UPPER ION ENERGY AT FIXED COMPLETENESS AND SPUTTER LEAKAGE

1. The system and the result

A cycle of ion-driven atomic layer etching (ALE) has two steps. In the modification step a gas converts the top of a solid into a modified layer. In the removal step ions sputter that layer away. The same ions can sputter the unmodified solid, called the bulk, and the bulk atoms lost in this way are the leak. A recipe for the removal step has two settings, ion energy and ion dose, and two requirements to meet: little of the modified layer may remain, and little of the bulk may be lost. We find the highest ion energy at which both can be met, and then apply the result to a model of argon ions on chlorinated tungsten.

The surface. There are n sites per unit area. Each holds one atom of the solid together with whatever the gas has bound to it. At the start of the removal step every site is modified. During the step no site is modified again and nothing that has been sputtered returns.

The ions. All ions reach the surface with the same energy E and at the same angle. The dose D is the number of ions delivered per unit area, and it is uniform over the area considered.

The yields. Yₘ is the mean number of modified sites cleared per ion on a fully modified surface. On a partly cleared surface we take the mean clearing rate to be proportional to the fraction of sites still modified. Y₀ is the mean number of bulk atoms removed per ion from a bare surface. We take both to follow a threshold law:

Yₘ = Aₘ(√E − √Eₘ) for E > Eₘ,
Y₀ = A₀(√E − √E₀) for E > E₀.   (1)

Each yield is zero at and below its threshold. The coefficients Aₘ and A₀ are positive constants with the unit eV^(−1/2). The modified layer has the lower threshold, 0 < Eₘ < E₀.

The requirements. The residue is the fraction of sites still modified at the end of the step. It may not exceed a target p, with 0 < p < 1, so the required completeness is 1 − p. The leak is the number of bulk atoms removed, divided by the number of modified sites present at the start. It may not exceed an allowance d > 0. Bulk sputtering is counted over the full dose: every ion is charged with the yield Y₀, whether it lands on a covered or on a cleared part of the surface.

We abbreviate L = ln(1/p), which is positive, and write x = √E, xₘ = √Eₘ and x₀ = √E₀. A prime denotes a derivative with respect to the variable shown. The requirements and the yield coefficients combine into one pure number,

q = d Aₘ/(A₀L).   (2)

The result has two parts. First, for q < 1 and E > Eₘ, removal to residue p leaks at most d bulk atoms per modified site if and only if

√E ≤ √E_max = (√E₀ − q√Eₘ)/(1 − q).   (3)

For q ≥ 1 the allowance sets no upper energy within the law (1). Second, the leak at fixed completeness never falls as E rises, although the required dose does fall.

2. First derivation: a balance of coverage

This route treats the modified layer as a continuous coverage. It finds the dose that reaches the target, evaluates the leak at that dose, and studies the leak as a function of energy.

Step 1. The decay of the coverage.

Let θ(D) be the fraction of sites still modified after a dose D, so that θ(0) = 1. We take the removal rate to be proportional to the coverage: an ion clears Yₘθ sites on average. A small extra dose ΔD then lowers the number of modified sites per unit area, nθ, by YₘθΔD. In the limit of small ΔD,

n θ′(D) = −Yₘ θ.   (4)

At fixed energy Yₘ is a constant. Dividing by nθ shows that ln θ falls with the constant slope Yₘ/n, and with θ(0) = 1 the solution is

θ(D) = exp(−YₘD/n).

Every further dose n/Yₘ thus divides the remaining coverage by the same factor e. For E ≤ Eₘ the yield vanishes and θ stays at 1, so no dose reaches the target. From here on E > Eₘ.

Step 2. The dose that reaches the target.

Setting θ = p and taking logarithms gives

Dₚ = nL/Yₘ.   (5)

A higher energy raises Yₘ and lowers Dₚ. A smaller residue raises Dₚ through the logarithm: squaring p doubles the dose.

Step 3. The leak at that dose.

Let b(D) be the number of bulk atoms lost per site after a dose D. With the full-dose count its balance is n b′(D) = Y₀, and b(0) = 0, so b = Y₀D/n. The leak at fixed completeness, written ℓ, is the value of b at the dose Dₚ:

ℓ = Y₀Dₚ/n = L Y₀/Yₘ.   (6)

The site density has cancelled. The leak is the product of a factor set by the completeness and the ratio of the two yields. For Eₘ < E ≤ E₀ the bulk yield is zero, and so is ℓ. For E > E₀ we insert (1):

ℓ = ℓ∞ (x − x₀)/(x − xₘ), with ℓ∞ = L A₀/Aₘ.   (7)

Comparison with (2) gives q = d/ℓ∞.

Step 4. The leak never falls.

The fraction in (7) can be written as 1 − (x₀ − xₘ)/(x − xₘ). Differentiating this form gives

ℓ′(x) = ℓ∞ (x₀ − xₘ)/(x − xₘ)².   (8)

Since x₀ > xₘ, the derivative is positive. The leak is zero up to x₀, starts continuously from zero there, and rises strictly beyond it. Because x = √E increases with E, the leak never falls as E rises. This is the second part of the result.

The same form of the fraction shows that ℓ stays below ℓ∞ and tends to ℓ∞ as x grows without limit. So q is the allowance measured in units of the limiting leak. If q ≥ 1, the allowance is at least ℓ∞ and every energy above Eₘ meets it.

Step 5. The upper energy.

Let q < 1. For x > x₀ the requirement ℓ ≤ d reads, after division by ℓ∞,

(x − x₀)/(x − xₘ) ≤ q.

The denominator is positive, so we can multiply by it without reversing the inequality:

x − x₀ ≤ qx − qxₘ, that is, (1 − q)x ≤ x₀ − qxₘ.

The factor 1 − q is positive too, and dividing by it gives

x ≤ x_max = (x₀ − qxₘ)/(1 − q) = x₀ + q(x₀ − xₘ)/(1 − q).   (9)

Each of these operations can be reversed, so the condition is both necessary and sufficient for x > x₀. The last form in (9) shows that x_max lies above x₀. The energies with xₘ < x ≤ x₀, which leak nothing, therefore satisfy (9) as well. This proves (3) for all E > Eₘ.

3. Second derivation: counting impacts and mapping the recipes

This route starts again from the premises of Section 1. It replaces the differential equation by a count of single ion impacts. It leaves the dose free, and it finds the upper energy as a corner of the set of all recipes that meet the requirements.

Step 1. What one ion does to one site.

Take a patch of M equivalent sites, of area M/n, with M at least as large as Yₘ. One ion striking the fully modified patch clears Yₘ sites on average. That average is the sum of the clearing probabilities of the M sites, and these are equal. A chosen site is therefore cleared with the probability

r = Yₘ/M.

We assume that every ion clears a site that is still modified with this same probability, whatever earlier ions have done. The chosen site then survives k ions with the probability (1 − r)^k.

Step 2. The average over the number of ions.

Let the ions arrive independently of one another, so that the number k striking the patch has a Poisson distribution. Its mean is the dose times the area, μ = MD/n, and the probability of k impacts is

P(k) = exp(−μ) μ^k/k!, for k = 0, 1, 2, …   (10)

The survival probability of the site is the sum of P(k)(1 − r)^k over all k. The power series of the exponential function gives

exp(−μ) Σ [μ(1 − r)]^k/k! = exp(−μ) exp[μ(1 − r)] = exp(−μr).

Now μr = YₘD/n, in which the size of the patch has cancelled. The mean number of surviving sites is the sum of the M survival probabilities. This holds even if one ion can clear several neighbouring sites together, because means add whether or not the events are independent. Dividing by M,

mean residue = exp(−YₘD/n).   (11)

Each ion also removes Y₀ bulk atoms on average, so k ions remove kY₀. The sum of kP(k) is μ. The patch loses μY₀ bulk atoms on average, and division by M gives

mean leak = Y₀D/n.   (12)

On this route the requirements are imposed on these two means.

Step 3. Coordinates in which the requirements are straight lines.

Describe a recipe by x = √E and by w = n/D, the number of sites per delivered ion. Each recipe is a point in a plane, with x horizontal and w vertical. Finite positive doses have w > 0, and a higher point means a smaller dose.

By (11), the residue requirement is exp(−Yₘ/w) ≤ p, which is the same as Yₘ ≥ Lw. With w > 0 this needs a positive yield, and (1) turns it into

w ≤ σₘ(x − xₘ), with σₘ = Aₘ/L.   (13)

The recipe must lie on or below a straight line of slope σₘ that leaves the horizontal axis at xₘ. Call it the completeness line. Recipes on this line leave the residue p, and recipes below it leave less.

By (12), the leak requirement is Y₀/w ≤ d. For x > x₀ this is

w ≥ σ₀(x − x₀), with σ₀ = A₀/d.   (14)

The recipe must lie on or above a straight line of slope σ₀ that leaves the axis at x₀. Call it the leak line. For x ≤ x₀ the right side of (14) is zero or negative, so every recipe satisfies it, in agreement with the zero bulk yield there. Inequality (14) therefore expresses the leak requirement at all energies.

A recipe is admissible, meaning that it meets both requirements, when it lies in all three half-planes: w > 0, (13) and (14). The ratio of the two slopes is

σₘ/σ₀ = d Aₘ/(A₀L) = q.

Step 4. The corner of the admissible region.

The completeness line starts to the left of the leak line, because xₘ < x₀. If q ≥ 1 it is also at least as steep, so it stays above the leak line at every x > xₘ. There is then an admissible dose at every energy above Eₘ.

If q < 1 the leak line is the steeper one and overtakes the completeness line. The admissible region is a triangle. Its base, which is itself excluded, runs along the axis from xₘ to x₀. Its apex is the crossing point (x*, w*).

To reach the height w*, the completeness line needs the horizontal run w*/σₘ and the leak line needs the run w*/σ₀ = q w*/σₘ. Both runs end at x*, so they differ by the length of the base:

(1 − q) w*/σₘ = x₀ − xₘ.

Solving for w*, and adding the run of the completeness line to xₘ, gives

w* = σₘ(x₀ − xₘ)/(1 − q),
x* = xₘ + (x₀ − xₘ)/(1 − q) = (x₀ − qxₘ)/(1 − q).   (15)

The height of the completeness line above the leak line is a linear function of x. It is positive at xₘ and zero at x*, so it is positive between them and negative beyond x*. For xₘ < x ≤ x* the recipe on the completeness line is therefore admissible: removal to residue p leaks at most d. For x > x* no point lies both below the completeness line and above the leak line, so no dose at all meets both requirements. The value x* is the right side of (3), which proves the first part of the result.

Step 5. The leak never falls.

Take two recipes on the completeness line, at x₁ and x₂ with xₘ < x₁ < x₂, and call their leaks ℓ₁ and ℓ₂. Choose any trial allowance δ greater than ℓ₂, and form the half-plane (14) with δ in place of d.

This half-plane contains the second recipe, whose leak is below δ. It also contains the point (xₘ, 0), because xₘ − x₀ is negative. A half-plane is convex: with any two points it contains the segment between them. That segment is the piece of the completeness line from xₘ to x₂, and the first recipe lies on it. Hence ℓ₁ ≤ δ.

This is true for every δ greater than ℓ₂, so ℓ₁ ≤ ℓ₂. The second part of the result follows with no derivative taken.

4. What each route assumes

Premises of both routes.

Both use a surface that starts fully modified, with no new modification and no redeposition during the step. Both use a single ion energy, a uniform dose, and the law (1) with constant parameters over the energies considered. Neither route uses a result of the other, but they share this physical model.

Both need Eₘ < E₀. If the thresholds were equal, (7) would give ℓ = ℓ∞ at every energy above them. If Eₘ were the higher one, (7) would apply for all x > xₘ, the derivative (8) would be negative, and the leak would fall towards ℓ∞ from above. In either case q < 1 would put the allowance below the leak at every energy that removes the layer.

Both count bulk sputtering over the full dose. To see what this convention does, suppose instead that the covered part of the surface loses bulk atoms with the reduced yield sY₀, where s is a constant between 0 and 1. The bulk balance becomes n b′(D) = Y₀[1 − (1 − s)θ]. By (4), the integral of θ over the dose from 0 to Dₚ is n(1 − p)/Yₘ, so the leak is

ℓₛ = (Y₀/Yₘ)[L − (1 − s)(1 − p)].   (16)

The bracket is at most L, and it is positive because ln(1/p) > 1 − p. Thus ℓₛ ≤ ℓ, and (3) remains a sufficient condition when the modified layer shields the bulk. The necessary and sufficient condition for a given s follows by putting the bracket in place of L in (2), provided the new q is below 1.

Premises of the first route.

The coverage is a smooth quantity without fluctuations, and the step stops when it reaches p. The proportionality of the removal rate to θ is a postulate, and it is the source of the logarithm. Suppose the right side of (4) were −Yₘφ(θ), with a positive function φ that does not depend on energy. Separating the variables would replace L by the integral of 1/φ(θ) over θ from p to 1. Steps 3 to 5 would go through with this new constant. The form of (3) therefore survives a change of the removal kinetics, while the value of q changes.

Premises of the second route.

The sites are equivalent, the ions arrive with Poisson statistics, and the chance of clearing a site does not depend on earlier impacts. The exponential decay is derived from these statements about single ions. The geometric steps need both yields to be linear in the same variable x, since that makes the boundaries straight. No rule for stopping the step is assumed, which is why this route also excludes every other dose above E_max.

Here p and d limit means, and a single patch may exceed them. The probability that a patch retains at least one modified site is at most the sum of the survival probabilities, which for an admissible recipe is at most Mp. If μ is a whole number and the patch receives that fixed number of ions, the mean residue is (1 − r)^μ. This is at most exp(−μr), because 1 − r ≤ exp(−r), and the mean leak is unchanged. An admissible recipe then stays admissible.

5. A model of argon ions on chlorinated tungsten

Let each site hold one tungsten atom with its chlorine. We assume the thresholds Eₘ = 20 eV and E₀ = 50 eV, the coefficients Aₘ = 0.1 eV^(−1/2) and A₀ = 0.01 eV^(−1/2), a site density n = 10¹⁵ cm⁻² and an ion flux J = 10¹⁶ cm⁻² s⁻¹. All six are assumed parameters, and the numbers below belong to this model and not to measured tungsten. We ask for a residue p = 0.01 and allow a leak d = 0.1.

The upper energy.

These requirements give L = 4.61, ℓ∞ = 0.461 and q = 0.217. Since q < 1, (3) applies and gives E_max = 60.7 eV. At that energy Yₘ = 0.332 and Y₀ = 0.00721, and (6) returns the leak 0.100, equal to the allowance.

By (9), x_max increases with q at the rate (x₀ − xₘ)/(1 − q)², and it tends to x₀ as q tends to zero. A smaller allowance or a smaller residue lowers q and so moves E_max down towards E₀. Tightening the residue to 0.001 at the same allowance gives q = 0.145 and E_max = 56.4 eV. With the original requirements and complete shielding, s = 0 in (16), the limit is 65.0 eV, above the full-dose value.

The plot below shows the leak at fixed completeness against the ion energy for these three cases: p = 0.01 and p = 0.001 with the full-dose count, and p = 0.01 with complete shielding. Each curve is zero up to E₀ = 50 eV, rises beyond it, and crosses the allowance d = 0.1 at its upper ion energy. The smaller residue steepens the curve and moves the crossing towards E₀, while shielding flattens it and moves the crossing to a higher energy.

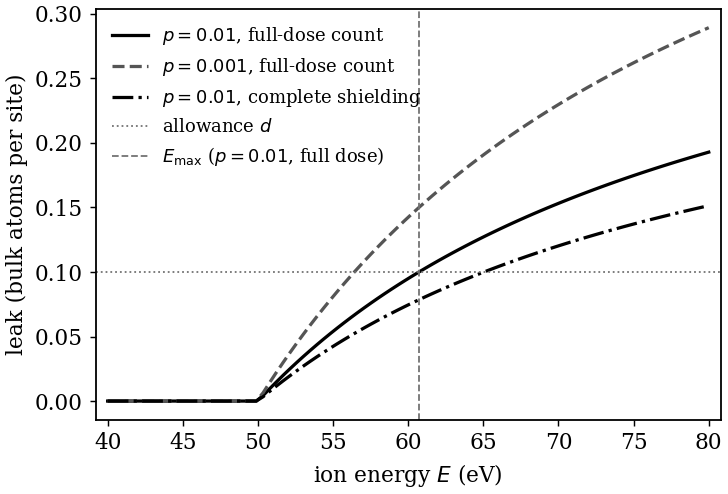

The synergy.

Let N be the number of atoms removed per site in a full cycle, α the number removed by the gas step alone, and β the number removed by the same ion step alone from an unmodified surface. The synergy is defined as S = (N − α − β)/N. We assume that the chlorine step alone removes nothing, so α = 0. At the dose Dₚ the ion step alone gives β = ℓ, and with the full-dose count N = 1 − p + ℓ. Hence

S = (1 − p)/(1 − p + ℓ).   (17)

Since ℓ never falls, the synergy at fixed completeness never rises with energy. The condition ℓ ≤ d is the same as S ≥ (1 − p)/(1 − p + d), here S ≥ 0.908. Equations (5), (6) and (17) give:

E = 40 eV: Dₚ = 2.49 × 10¹⁶ cm⁻², ℓ = 0, S = 1
E = 50 eV: Dₚ = 1.77 × 10¹⁶ cm⁻², ℓ = 0, S = 1
E = 55 eV: Dₚ = 1.56 × 10¹⁶ cm⁻², ℓ = 0.0540, S = 0.948
E = 60.7 eV: Dₚ = 1.39 × 10¹⁶ cm⁻², ℓ = 0.100, S = 0.908
E = 80 eV: Dₚ = 1.03 × 10¹⁶ cm⁻², ℓ = 0.193, S = 0.837

The last recipe has the smallest dose of the five and exceeds the allowance.

The shortest step.

The apex (15) is the highest point of the triangle, so it is the admissible recipe with the smallest dose. At the bulk threshold the completeness line has the height σₘ(x₀ − xₘ), which is (1 − q)w*. Since the dose is n/w,

Dₚ(E_max) = (1 − q) Dₚ(E₀).   (18)

Thus q is the fraction of the dose saved by accepting the leak d, compared with the smallest dose that reaches the target with no leak. At the constant flux J the step lasts D/J, which falls from 1.77 s at E₀ to 1.39 s at E_max.

The room left for dose variation.

For E₀ < E ≤ E_max, (13) and (14) admit doses from nL/Yₘ to nd/Y₀. The ratio of the largest to the smallest is d/ℓ. It is 1.85 at 55 eV and shrinks to 1 at E_max.

Suppose the dose varies across a wafer by a factor f ≥ 1 from the lowest to the highest, at the same ion energy everywhere. The place with the lowest dose must reach the residue p, and the place with the highest then leaks fℓ. The requirement becomes ℓ ≤ d/f, so q is replaced by q/f in (3). For f = 1.2 the upper ion energy of the model is 58.5 eV.